# Healing length of the surface potential on a resistive film under plasma

## Premises and conventions

I want the lateral distance over which a disturbed surface potential returns to its floating value. I consider a resistive film on an insulating layer, with plasma above it, and use these premises.

1. The film has a uniform sheet resistance $R_s$ and obeys Ohm's law. For now I take its potential $V$ as uniform through the thickness; I replace this premise by a calculation further down.
2. No current passes through the bottom of the film, and the state is steady.
3. Ions deliver a constant current density $J_i>0$ to the surface, independent of $V$.
4. The electrons are Maxwellian. Their temperature $T_e$ is stated in volts, so that their thermal energy is $eT_e$, with $e>0$ the elementary charge.
5. The plasma potential $V_p$ is uniform and $V<V_p$, so the surface retards electrons. The sheath is collisionless and locally planar: electrons arriving at $x$ have crossed the potential difference $V_p-V(x)$.
6. The surface emits no electrons.
7. Everything is uniform along $y$. The film occupies $x>0$, and some cause at $x=0$ holds the potential away from its floating value.

Current densities $J$ are per unit area and count as positive when positive charge enters the film. The lateral sheet current $K$ is per unit length along $y$ and counts as positive toward $+x$.

## Electron current to the surface

Let $n_0$ be the electron density at the plasma edge of the sheath and $m$ the electron mass. An electron reaches the surface if its velocity $v$ toward the surface satisfies $mv^2/2>e(V_p-V)$. The lower limit is therefore

$$v_1=\sqrt{\frac{2e(V_p-V)}{m}} .$$

I weight the one-dimensional Maxwellian distribution with $v$ to obtain the flux:

$$\Gamma_e=n_0\sqrt{\frac{m}{2\pi eT_e}}\int_{v_1}^{\infty}v\,e^{-mv^2/(2eT_e)}\,dv .$$

The integrand is the derivative of $-(eT_e/m)\,e^{-mv^2/(2eT_e)}$, so

$$\Gamma_e=n_0\sqrt{\frac{eT_e}{2\pi m}}\;e^{-(V_p-V)/T_e}.$$

With $J_{e0}=en_0\sqrt{eT_e/(2\pi m)}$, the magnitude of the electron current density is

$$J_e(V)=J_{e0}\,e^{(V-V_p)/T_e}.$$

Electrons bring negative charge, so the net current density into the film is

$$J_{\rm net}(V)=J_i-J_{e0}\,e^{(V-V_p)/T_e}.$$

## Floating potential

The local floating potential $V_f$ is the value at which a surface element receives no net current. Setting $J_{\rm net}(V_f)=0$ gives

$$V_f=V_p+T_e\ln\frac{J_i}{J_{e0}} .$$

Premise 5 at $V=V_f$ requires $J_{e0}>J_i$. I use the definition of $V_f$ to eliminate $J_{e0}$:

$$J_{e0}e^{(V-V_p)/T_e}=J_{e0}e^{(V_f-V_p)/T_e}\,e^{(V-V_f)/T_e}=J_i\,e^{(V-V_f)/T_e}.$$

Hence

$$J_{\rm net}=J_i\left[1-e^{(V-V_f)/T_e}\right].$$

The sign is restoring. A point above $V_f$ collects surplus electrons, and a point below $V_f$ collects surplus ions.

## Charge conservation in the film

Ohm's law for the sheet reads

$$K=-\frac{1}{R_s}\frac{dV}{dx}.$$

I take a strip from $x$ to $x+\Delta x$, of unit length along $y$. In the steady state its charge is constant, so what leaves laterally must arrive from the plasma:

$$K(x+\Delta x)-K(x)=\int_x^{x+\Delta x}J_{\rm net}\,dx'.$$

Dividing by $\Delta x$ and letting $\Delta x\to0$ gives $dK/dx=J_{\rm net}$. Inserting both laws, I find

$$\frac{1}{R_s}\frac{d^2V}{dx^2}=J_i\left[e^{(V-V_f)/T_e}-1\right].$$

For uniform $V_f$ I introduce the dimensionless departure $u=(V-V_f)/T_e$. Then $V''=T_eu''$, and

$$L^2u''=e^u-1,\qquad L=\sqrt{\frac{T_e}{R_sJ_i}} .$$

The units agree: volts divided by ohms times amperes per square metre leave square metres.

## Small departures

For $|u|\ll1$ I keep the first term of $e^u-1=u+u^2/2+\dots$. With $w=V-V_f=T_eu$, the equation becomes

$$\frac{d^2w}{dx^2}=\frac{w}{L^2}.$$

Its general solution is

$$w=A\,e^{-x/L}+B\,e^{x/L}.$$

The departure must stay bounded as $x\to\infty$, so $B=0$. The value $w_0$ at the edge fixes $A=w_0$. The result is

$$\boxed{\,V(x)-V_f=w_0\,e^{-x/L},\qquad L=\sqrt{\frac{T_e}{R_sJ_i}}\,}$$

The saturation current $J_{e0}$ has dropped out of $L$. It sets the value of $V_f$, while the slope of the current-voltage law at $V_f$ is

$$\left.\frac{dJ_{\rm net}}{dV}\right|_{V_f}=-\frac{J_i}{T_e}.$$

So the plasma acts on small departures as a conductance per area $J_i/T_e$, and $L$ follows from its competition with the lateral conductance $1/R_s$. Raising $R_s$ or $J_i$ by a factor of four halves $L$.

## Current account

I check the solution by following the charge. The lateral current entering the film at the edge is

$$K(0)=-\frac{1}{R_s}w'(0)=\frac{w_0}{R_sL}.$$

The current per unit length that the film returns to the plasma is

$$-\int_0^\infty J_{\rm net}\,dx=\frac{J_i}{T_e}\int_0^\infty w_0e^{-x/L}\,dx=\frac{J_iw_0L}{T_e}.$$

Since $J_i/T_e=1/(R_sL^2)$, the two currents are equal. For $w_0>0$ conventional current enters from the edge and is neutralised by surplus electrons. For $w_0<0$ both directions reverse.

## What the linear step costs

I return to $L^2u''=e^u-1$ to bound the error of the linear step. Multiplying by $u'$ and integrating, with $u$ and $u'$ vanishing at infinity, gives

$$\frac{L^2u'^2}{2}=e^u-1-u.$$

The right side is positive for $u\neq0$. If $u$ reached zero at a finite point, $u'$ would vanish there too, and uniqueness of the initial-value problem would make $u$ zero everywhere. A nonzero departure therefore keeps its sign and decreases monotonically in magnitude. Taking the decaying root,

$$u'=-\frac{u}{L}\sqrt{H(u)},\qquad H(u)=\frac{2(e^u-1-u)}{u^2}=2\int_0^1(1-t)\,e^{ut}\,dt .$$

Let $a=|u(0)|$. Because $|u|\le a$ throughout, the exponential in the integral lies between $e^{-a}$ and $e^{a}$. Its weight satisfies $2\int_0^1(1-t)\,dt=1$, so $e^{-a}\le H\le e^{a}$. Integrating the equation for $u'$ then yields

$$a\,\exp\!\left(-e^{a/2}\frac{x}{L}\right)\le|u(x)|\le a\,\exp\!\left(-e^{-a/2}\frac{x}{L}\right).$$

At fixed $x/L$, both bounds divided by $a$ tend to $e^{-x/L}$ as $a\to0$. This proves the linear result as the small-departure limit.

I also want the first correction. From $H=1+u/3+O(u^2)$ I get $H^{-1/2}=1-u/6+O(u^2)$. For a positive departure, the distance $x_e$ over which it falls to $1/e$ of its edge value is

$$\frac{x_e}{L}=\int_{a/e}^{a}\frac{du}{u\sqrt{H(u)}}=1-\frac{a}{6}\left(1-\frac1e\right)+O(a^2).$$

In this integral's limits and in the last bracket, $e$ is the base of natural logarithms. For a negative departure the first correction changes sign. Small positive departures thus heal over a slightly shorter distance than negative ones of the same size.

The curves for the two signs separate steadily as the edge departure $a$ grows, with the positive one falling below the linear value $x_e=L$ and the negative one rising above it. Plotted is $x_e/L$ from the full nonlinear equation, for a uniform $V_f$. At $a=1$ the ratio is 0.895 for a positive departure and 1.11 for a negative one.

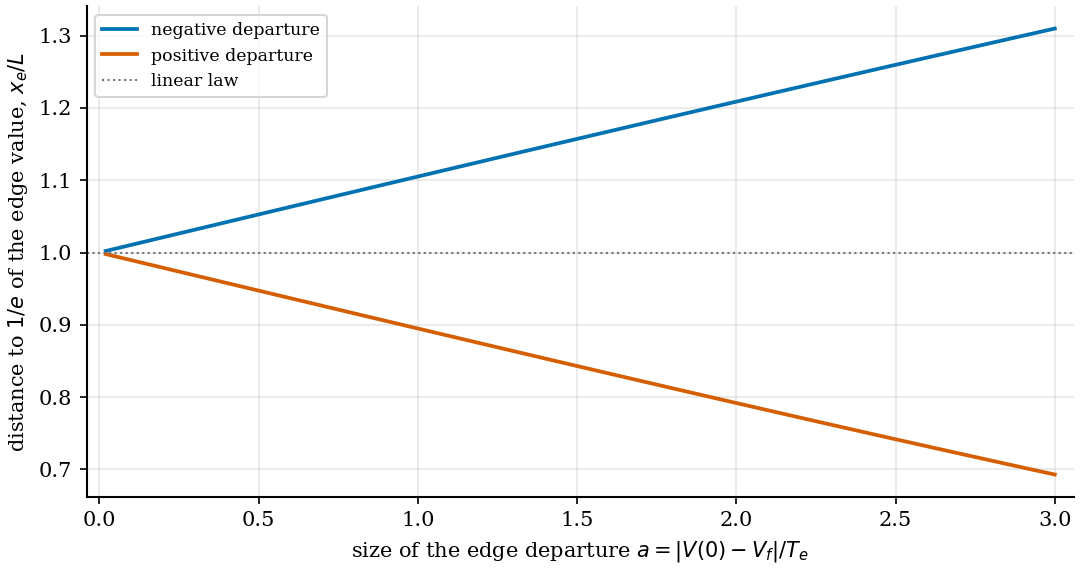

## When the floating potential itself varies

The word "local" matters if the electron supply changes along the surface. I let $J_{e0}$ vary with $x$ and keep $J_i$, $T_e$ and $R_s$ uniform. The slope $-J_i/T_e$ is then the same at every point, and the linear equation becomes

$$V''=\frac{V-V_f(x)}{L^2}.$$

For $w=V-V_f$ this means

$$w''-\frac{w}{L^2}=-V_f'' .$$

Within regions where $V_f''=0$, $w$ is therefore a combination of $e^{x/L}$ and $e^{-x/L}$. A nonzero $V_f''$ acts as a source of departures.

Consider a step at $x=0$ in a film that extends to both sides: $V_f=V_1$ for $x<0$ and $V_f=V_2$ for $x>0$. The bounded solutions are

$$V=V_1+A\,e^{x/L}\quad(x<0),\qquad V=V_2+B\,e^{-x/L}\quad(x>0).$$

The potential is continuous, so $V_1+A=V_2+B$. The sheet current is continuous because no finite current enters at a line, so $A=-B$. These two conditions give

$$A=\frac{V_2-V_1}{2},\qquad B=-\frac{V_2-V_1}{2}.$$

The film takes the mean of the two floating potentials at the step. On either side, the departure from the local floating potential decays with the same $L$. The linear premise here is $|V_2-V_1|/2\ll T_e$.

## Finite film thickness

Now I drop the premise that $V$ is uniform through the thickness. The film has thickness $d$ and uniform, isotropic resistivity $\rho=R_sd$. I measure $z$ upward from its insulating bottom, and let $\phi(x,z)$ be the departure from a uniform $V_f$. Steady current conservation inside the film gives $\nabla^2\phi=0$, and the insulating bottom gives $\partial\phi/\partial z=0$ at $z=0$. A laterally decaying solution is

$$\phi=C\cos(kz)\,e^{-kx}.$$

At the top, the upward current in the film equals the current returned to the plasma:

$$-\frac1\rho\frac{\partial\phi}{\partial z}\bigg|_{z=d}=\frac{J_i}{T_e}\,\phi(x,d).$$

Inserting $\phi$ gives $(k/\rho)\sin(kd)=(J_i/T_e)\cos(kd)$. With $\rho=R_sd$ and the definition of $L$,

$$kd\,\tan(kd)=\frac{d^2}{L^2}.$$

The left side rises from zero without bound on $0<kd<\pi/2$, so there is one root in that interval. It is not positive on $\pi/2<kd\le\pi$, so the next positive root has $kd>\pi$ and decays within less than $d/\pi$. The first root is the healing mode.

For $d\ll L$ I expand $\tan(kd)$:

$$(kd)^2+\frac{(kd)^4}{3}+\dots=\frac{d^2}{L^2}
\quad\Rightarrow\quad
\frac1k=L\left[1+\frac{d^2}{6L^2}+O\!\left(\frac{d^4}{L^4}\right)\right].$$

The sheet result is therefore the limit $d/L\to0$, and the first thickness correction lengthens the decay by the fraction $d^2/(6L^2)$.

## Numerical illustration: amorphous carbon hard mask

I apply the result to a model amorphous carbon hard mask on an insulating layer, with a given sheet resistance of 10⁸ ohm per square. The other parameters are assumed:

- electron temperature $T_e$ = 3 V
- ion current density $J_i$ = 10 A/m²
- mask thickness $d$ = 500 nm
- plasma potential above the floating potential, $V_p-V_f$ = 15 V
- departure at the edge, $w_0$ = 0.3 V

The edge departure is smaller than $V_p-V_f$, so the surface retards electrons everywhere. The healing length is

$$L=\sqrt{\frac{T_e}{R_sJ_i}}$$

which evaluates to **54.8 µm**.

At an assumed distance of 100 µm from the edge, the linear law leaves a departure of 0.0483 V. The nonlinear bounds, with $a=w_0/T_e$ = 0.10, place it between 0.0440 V and 0.0528 V. The lateral current fed in at the edge is $w_0/(R_sL)$ = 5.48 × 10⁻⁵ A/m.

Integrating the nonlinear equation gives a distance of 54.2 µm for the fall to $1/e$ of the edge value. The finite thickness changes the linear decay length by the fraction 1.4 × 10⁻⁵. These values belong to the model mask with the stated parameters.